# Margin comments on the linearised radiation coefficient

### 1. Beside "a small grey surface in large surroundings"

A convex, opaque surface of area $A$ has the uniform absolute temperature $T_s$. It is diffuse and grey, with an emissivity $\varepsilon>0$ that does not depend on wavelength or temperature. Diffuse grey walls of area $A_w$, emissivity $\varepsilon_w>0$ and uniform temperature $T_a$ enclose it, and the air in between is taken to be transparent. With a uniform radiosity on each of the two surfaces, the two-surface enclosure law gives the net radiated power

$$Q=\frac{\sigma A\,(T_s^4-T_a^4)}{1/\varepsilon+(A/A_w)(1/\varepsilon_w-1)},$$

where $\sigma$ is the Stefan–Boltzmann constant and $Q$ counts positive outwards. "Small" means the limit $A/A_w\to0$ at fixed $\varepsilon_w$. The emissivity of the walls then drops out:

$$Q=\varepsilon\sigma A\,(T_s^4-T_a^4).\tag{1}$$

These premises hold in all that follows. Absolute temperatures are Celsius temperatures plus 273.15 K.

### 2. Beside "write the loss as a coefficient times a temperature difference"

Define the difference, the arithmetic mean and a dimensionless half-difference,

$$\theta=T_s-T_a,\qquad T_m=\frac{T_s+T_a}{2},\qquad x=\frac{\theta}{2T_m}=\frac{T_s-T_a}{T_s+T_a}.$$

The radiation coefficient $h_r$ is defined by $Q=h_rA\theta$, and by continuity at $\theta=0$. Factorising the difference of fourth powers in (1) gives

$$h_r=\varepsilon\sigma\,(T_s+T_a)(T_s^2+T_a^2).$$

Since $T_s=T_m(1+x)$ and $T_a=T_m(1-x)$, the first bracket is $2T_m$ and the second is $2T_m^2(1+x^2)$. Therefore

$$h_r=4\varepsilon\sigma T_m^3\left[1+\frac{(T_s-T_a)^2}{4T_m^2}\right]=h_m(1+x^2),\qquad h_m=4\varepsilon\sigma T_m^3.\tag{2}$$

No series has been truncated, so (2) is an identity for any two positive temperatures. Replacing $h_r$ by $h_m$ will be called the cubic formula.

### 3. Beside "the cubic formula underestimates"

Positive temperatures give $|x|<1$, so $1\le h_r/h_m<2$, with equality at $T_s=T_a$. For unequal temperatures the cubic formula, used with the true emissivity, thus gives too small a magnitude of $Q$, whichever side is hotter. The absolute and relative shortfalls are

$$h_r-h_m=\varepsilon\sigma T_m\theta^2,\qquad \frac{h_r-h_m}{h_r}=\frac{x^2}{1+x^2}.\tag{3}$$

The relative shortfall is fixed by the ratio of the two temperatures and contains neither $\varepsilon$ nor $A$. For a surface at 200.0 °C in surroundings at 40.0 °C, $T_m$ is 393.15 K and $x$ is 0.2035. The coefficient $h_r$ lies 4.14 % above $h_m$, and $h_m$ lies 3.98 % below $h_r$.

To keep the relative shortfall at or below a tolerance $p<1/2$, (3) requires $|x|\le x_p=\sqrt{p/(1-p)}$. For a surface hotter than its surroundings this reads

$$\frac{T_s}{T_a}\le\frac{1+x_p}{1-x_p}.$$

With a tolerance of 1 % and the same surroundings, the surface may reach 110.0 °C.

### 4. Beside "the cube of the temperature"

The slope of the emitted flux $\varepsilon\sigma T^4$ is $4\varepsilon\sigma T^3$, and $h_r$ is the mean of this slope over the interval:

$$h_r=\frac1\theta\int_{T_a}^{T_s}4\varepsilon\sigma T^3\,dT .$$

Put $T=T_m+u$. The odd powers of $u$ average to zero and $u^2$ averages to $\theta^2/12$, so the mean of $T^3$ is $T_m^3+T_m\theta^2/4$. This is (2) again, and it identifies the missing term as the effect of the curvature of $T^3$. The temperature whose cube reproduces $h_r$ is $T_*=T_m(1+x^2)^{1/3}$, which for the pair above lies 5.35 K above the mean.

Cubing one of the end temperatures gives

$$\frac{4\varepsilon\sigma T_a^3}{h_r}=\frac{(1-x)^3}{1+x^2},\qquad \frac{4\varepsilon\sigma T_s^3}{h_r}=\frac{(1+x)^3}{1+x^2}.$$

For the same pair these ratios are 0.485 and 1.67. The sign and size of the error stated in (3) therefore belong to the choice of the arithmetic mean.

### 5. Beside "with the emissivity known": inferring it from data

The case of a silicon carbide power module is modelled as a surface of the kind defined in comment 1. It sits in a steady air stream, and air and walls share the temperature $T_a$. The convection coefficient $h_c$ is assumed to be independent of the case temperature, and all the dissipated power $P$ is assumed to leave through the area $A$. The steady balance is

$$P=A\left[h_c\theta+\varepsilon\sigma(T_s^4-T_a^4)\right].\tag{4}$$

The following readings are made for the exercise and rounded as data are. The area is 150 cm² and the surroundings are at 40.0 °C.

| Reading $i$ | Case temperature (°C) | Power $P_i$ (W) |
|---|---|---|
| 1 | 80.0 | 11.08 |
| 2 | 120.0 | 23.68 |
| 3 | 160.0 | 38.63 |
| 4 | 200.0 | 55.80 |

Each power has a relative standard uncertainty $\eta$ of 0.3 %, and each case temperature a standard uncertainty $s_T$ of 0.2 K. The ambient temperature and the area are each determined once, with standard uncertainties of 0.2 K and 1 %, so their errors are common to the four readings. All these errors have zero mean and are mutually independent.

The problem is to find $\varepsilon$ and $h_c$, their uncertainties, and the change in both if the analysis uses the cubic formula. The answers are parameters of this model case.

### 6. Beside "separate radiation from convection"

Dividing (4) by $A\theta$ gives a straight line,

$$y=h_c+\varepsilon g,\qquad y=\frac{P}{A\theta},\qquad g=g_m(1+x^2),\qquad g_m=4\sigma T_m^3.\tag{5}$$

The abscissa $g$ is the radiation coefficient of a black surface and follows from the two temperatures. The emissivity is the slope and the convection coefficient is the intercept. One reading fixes a single combination of the two, so at least two different case temperatures are needed. In the table, $g_m$, $g$ and $y$ are in W/(m² K).

| $i$ | $x$ | $g_m$ | $g$ | $y$ |
|---|---|---|---|---|
| 1 | 0.0600 | 8.387 | 8.417 | 18.467 |
| 2 | 0.1133 | 9.990 | 10.118 | 19.733 |
| 3 | 0.1608 | 11.785 | 12.089 | 21.461 |
| 4 | 0.2035 | 13.783 | 14.354 | 23.250 |

The line through the first and last points has the slope $(y_4-y_1)/(g_4-g_1)$, equal to 0.806, and the intercept 11.7 W/(m² K). These provisional values will serve to set the weights of the fit.

### 7. Beside "the error of a point"

An error in a temperature moves both $y$ and $g$, so the two coordinates of a point do not have independent errors. Both effects are contained in the offset from the true line,

$$e_i=y_i-h_c-\varepsilon g_i=\frac{P_i-A\left[h_c\theta_i+\varepsilon\sigma(T_{s,i}^4-T_a^4)\right]}{A\theta_i},$$

formed with the true parameters and the recorded values. Let $\delta$ denote a recorded value minus the true one. The numerator vanishes for error-free data, so changes of the denominator do not contribute in first order. Differentiating the numerator gives

$$e_i=y_i\left(\frac{\delta P_i}{P_i}-\frac{\delta A}{A}\right)-\frac{k_i}{\theta_i}\,\delta T_{s,i}+\frac{k_a}{\theta_i}\,\delta T_a,\tag{6}$$

$$k_i=h_c+4\varepsilon\sigma T_{s,i}^3,\qquad k_a=h_c+4\varepsilon\sigma T_a^3 .$$

Temperature errors are thus carried by the end-point slopes of comment 4, whereas the heat flow is carried by the mean slope $h_r$. At the hottest reading the provisional parameters give 31.0 W/(m² K) for $k_4$, against 23.2 W/(m² K) for $y_4$. All uncertainties below are first-order results based on (6).

The errors that are independent from reading to reading give $e_i$ the variance

$$s_i^2=(\eta y_i)^2+\left(\frac{k_is_T}{\theta_i}\right)^2.$$

With the provisional parameters, the four values of $s_i$ are 0.113, 0.082, 0.078 and 0.080 W/(m² K). The temperature term is the larger one at the coolest reading, and the power term is the larger one at the hottest.

### 8. Beside "fit a straight line"

Hold the weights $w_i=1/s_i^2$ fixed and minimise $\chi^2=\sum_i w_i(y_i-h_c-\varepsilon g_i)^2$. Let a bar denote a weighted mean, and put $S_0=\sum_i w_i$ and $S=\sum_i w_i(g_i-\bar g)^2$. Setting both derivatives of $\chi^2$ to zero gives the estimates

$$\hat\varepsilon=\sum_i c_iy_i,\qquad \hat h_c=\sum_i d_iy_i,\qquad c_i=\frac{w_i(g_i-\bar g)}{S},\qquad d_i=\frac{w_i}{S_0}-\bar g\,c_i .$$

These coefficients satisfy $\sum c_i=0$, $\sum c_ig_i=1$, $\sum d_i=1$ and $\sum d_ig_i=0$. Inserting $y_i=h_c+\varepsilon g_i+e_i$ therefore leaves

$$\hat\varepsilon-\varepsilon=\sum_i c_ie_i,\qquad \hat h_c-h_c=\sum_i d_ie_i.\tag{7}$$

For the independent errors the variances and the covariance are $\sum c_i^2s_i^2$, $\sum d_i^2s_i^2$ and $\sum c_id_is_i^2$. With $w_is_i^2=1$ they reduce to

$$s_\varepsilon^2=\frac1S,\qquad s_h^2=\frac1{S_0}+\frac{\bar g^2}{S},\qquad \operatorname{cov}(\hat h_c,\hat\varepsilon)=-\frac{\bar g}{S}.$$

The data give an emissivity of 0.817 ± 0.021 and a convection coefficient of 11.54 ± 0.25 W/(m² K). Their correlation coefficient is -0.985: an error that raises the inferred radiation tends to lower the inferred convection.

The fitted total coefficient at an abscissa $g$ consequently has the variance $1/S_0+(g-\bar g)^2/S$. At the hottest reading the independent errors leave the total uncertain by 0.30 %, but its radiative part by 2.5 %.

### 9. Beside "errors common to all readings"

A common error enters all four $e_i$ together, so it is summed in (7) before it is squared. For the area, (6) gives $e_i=-y_i\,\delta A/A$, and hence

$$\frac{\delta\hat\varepsilon}{\varepsilon}=\frac{\delta\hat h_c}{h_c}=-\frac{\delta A}{A}.$$

The products $\hat\varepsilon A$ and $\hat h_cA$ are unaffected, and so are the powers calculated from them. For the ambient temperature,

$$\frac{\partial\hat\varepsilon}{\partial T_a}=k_a\sum_i\frac{c_i}{\theta_i},\qquad \frac{\partial\hat h_c}{\partial T_a}=k_a\sum_i\frac{d_i}{\theta_i}.$$

With the fitted parameters these sensitivities are −0.0448 per kelvin and 0.717 W/(m² K) per kelvin. An ambient temperature recorded too high thus lowers the inferred emissivity and raises the inferred convection coefficient.

The three contributions are independent and add in quadrature.

| Source | Uncertainty of $\hat\varepsilon$ | Uncertainty of $\hat h_c$ in W/(m² K) |
|---|---|---|
| Powers and case temperatures | 0.0207 | 0.245 |
| Ambient temperature | 0.0090 | 0.143 |
| Area | 0.0082 | 0.115 |
| Combined | 0.0240 | 0.306 |

The solution of the inverse problem is an emissivity of **0.817 ± 0.024** and a convection coefficient of **11.54 ± 0.31 W/(m² K)**. At 200.0 °C in surroundings at 40.0 °C the model case radiates 28.1 ± 0.8 W, where the uncertainty contains the first two rows of the table. This is 50.4 % of the fitted total power.

### 10. Beside "the error is of second order"

Equation (2) makes the error of the coefficient quadratic in $x$. The emissivity, however, is inferred from a slope. An analysis with the cubic formula plots $y$ against $g_m$, whereas the true relation is

$$y=h_c+\varepsilon g_m+\varepsilon D,\qquad D=g-g_m=\sigma T_m\theta^2 .$$

At fixed $T_a$ one has $\theta=2(T_m-T_a)$, so $dD/dT_m=\sigma(\theta^2+4T_m\theta)$ and $dg_m/dT_m=12\sigma T_m^2$. With $\theta=2xT_m$ their ratio is

$$\frac{dD}{dg_m}=\frac{x(2+x)}{3}.\tag{8}$$

The relative error of the slope is of **first** order in $x$. It exceeds $x^2$ for $0<x<1$, since the difference is $2x(1-x)/3$.

Let primes mark the parameters fitted with the cubic formula and the same weights. The fit is linear in $y$, so for error-free data

$$\varepsilon'=\varepsilon(1+\beta),\qquad h_c'=h_c+\varepsilon(\bar D-\beta\bar g_m),\tag{9}$$

where $\beta$ is the weighted slope of $D$ against $g_m$:

$$\beta=\frac{\sum_i w_i(g_{m,i}-\bar g_m)D_i}{\sum_i w_i(g_{m,i}-\bar g_m)^2}=\frac{\sum_{i<j}w_iw_j(g_{m,i}-g_{m,j})(D_i-D_j)}{\sum_{i<j}w_iw_j(g_{m,i}-g_{m,j})^2}.$$

The second form shows that $\beta$ is a mean, with positive weights, of the slopes of the chords between pairs of points. By the mean value theorem each chord slope equals (8) at some intermediate $x$, and (8) increases with $x$. For any positive weights, therefore,

$$\frac{x_1(2+x_1)}{3}<\beta<\frac{x_4(2+x_4)}{3}.$$

Here the bounds are 4.12 % and 14.9 %, and $\beta$ is 10.5 %. That is more than twice the value $x_4^2$, 4.14 %, by which $h_r$ exceeds $h_m$ at the hottest reading. Dividing $\varepsilon'$ by $1+x_4^2$ does not remove the bias.

How much more does the cubic formula distort the slope than the coefficient? The plot shows the relative error (8) of the local slope, which rises linearly from $x=0$, and the excess $x^2$ of $h_r$ over $h_m$, which rises only quadratically. The emissivity bias $\beta$ of 10.5 % for the four readings lies between the values of (8) at $x_1$ and $x_4$, and well above $x^2$ over the whole measured range.

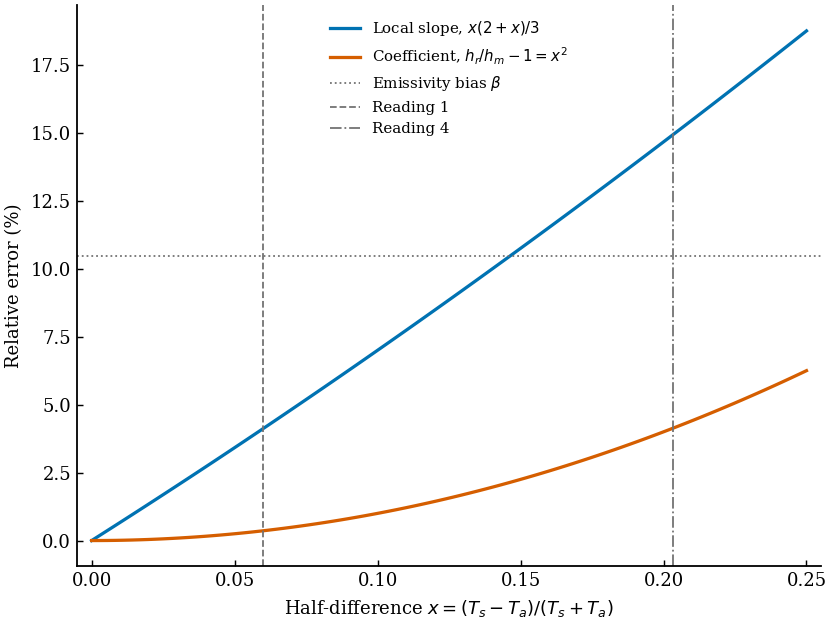

Fitting the actual readings with the cubic formula gives an emissivity of 0.902 and a convection coefficient of 10.80 W/(m² K). The shift of the emissivity, 0.085, is more than three times its combined standard uncertainty.

The error of the radiated power at the hottest reading now changes sign. With the emissivity of comment 9, the cubic formula gives 27.0 W in place of 28.1 W, as (3) requires. With the emissivity fitted by the cubic formula itself, it gives 29.9 W. By (9), for error-free data the latter result is the true power times $(1+\beta)/(1+x_4^2)$, a factor of 1.061 here.

### 11. Beside "the line fits the data"

Suppose that the independent errors are Gaussian and that the common errors are zero. For a correct model the minimum of $\chi^2$ then follows the chi-square distribution with $4-2=2$ degrees of freedom, for which the probability of exceeding a value $q$ is $e^{-q/2}$.

The fit against $g$ has a minimum of 1.34, which is exceeded with probability 0.51. The fit against $g_m$ has a minimum of 1.87, which is exceeded with probability 0.39. Neither is rejected at a significance level of 5 %.

The reason follows from (9). The part of $\varepsilon D$ that is linear in $g_m$ is absorbed by the two parameters and leaves no residual. The remainder raises the expected minimum of $\chi^2$ from 2 to $2+\lambda$, with

$$\lambda=\varepsilon^2\sum_i w_i\left[D_i-\bar D-\beta(g_{m,i}-\bar g_m)\right]^2 .$$

With the fitted emissivity, $\lambda$ is 0.34, less than the standard deviation 2 of that chi-square distribution. At the stated precision, an acceptable $\chi^2$ is thus compatible with an emissivity biased by more than three standard uncertainties.

### 12. Beside "a constant convection coefficient"

Equation (7) also carries a change of the model into the estimates. Suppose that a constant conductance $G$ to the surroundings, such as that of the leads, acts in parallel with (4). It adds $G/A$ to every $e_i$. Since $\sum c_i=0$ and $\sum d_i=1$, it leaves $\hat\varepsilon$ unchanged and raises $\hat h_c$ by $G/A$.

Suppose instead that the convection coefficient is $h_c(\theta/\theta_4)^n$ while the fit keeps it constant. To first order in $n$, each $e_i$ gains $nh_c\ell_i$, with $\ell_i=\ln(\theta_i/\theta_4)$, and

$$\delta\hat\varepsilon=n\,h_c\sum_i c_i\ell_i .$$

The factor multiplying $n$ is 2.44. An exponent of 0.0098 therefore shifts the emissivity by its combined standard uncertainty.

If $n$ is fitted as well, the model linearised about $n=0$ has $\ell_i$ as a further variable. Subtracting the weighted means eliminates the intercept and leaves the normal matrix

$$\begin{pmatrix}S&S_{g\ell}\\ S_{g\ell}&S_{\ell\ell}\end{pmatrix},\qquad S_{g\ell}=\sum_i w_i(g_i-\bar g)\ell_i,\qquad S_{\ell\ell}=\sum_i w_i(\ell_i-\bar\ell)^2 .$$

The first diagonal element of its inverse is the variance of the emissivity,

$$s_{\varepsilon,n}^2=\frac{1}{S(1-\rho^2)},\qquad \rho^2=\frac{S_{g\ell}^2}{S\,S_{\ell\ell}}.$$

For these four temperatures $\rho^2$ is 0.924. The uncertainty of the emissivity from the powers and case temperatures is therefore 0.021 when the convection coefficient is known to be constant, and 0.075 when its exponent has to be inferred from the same readings.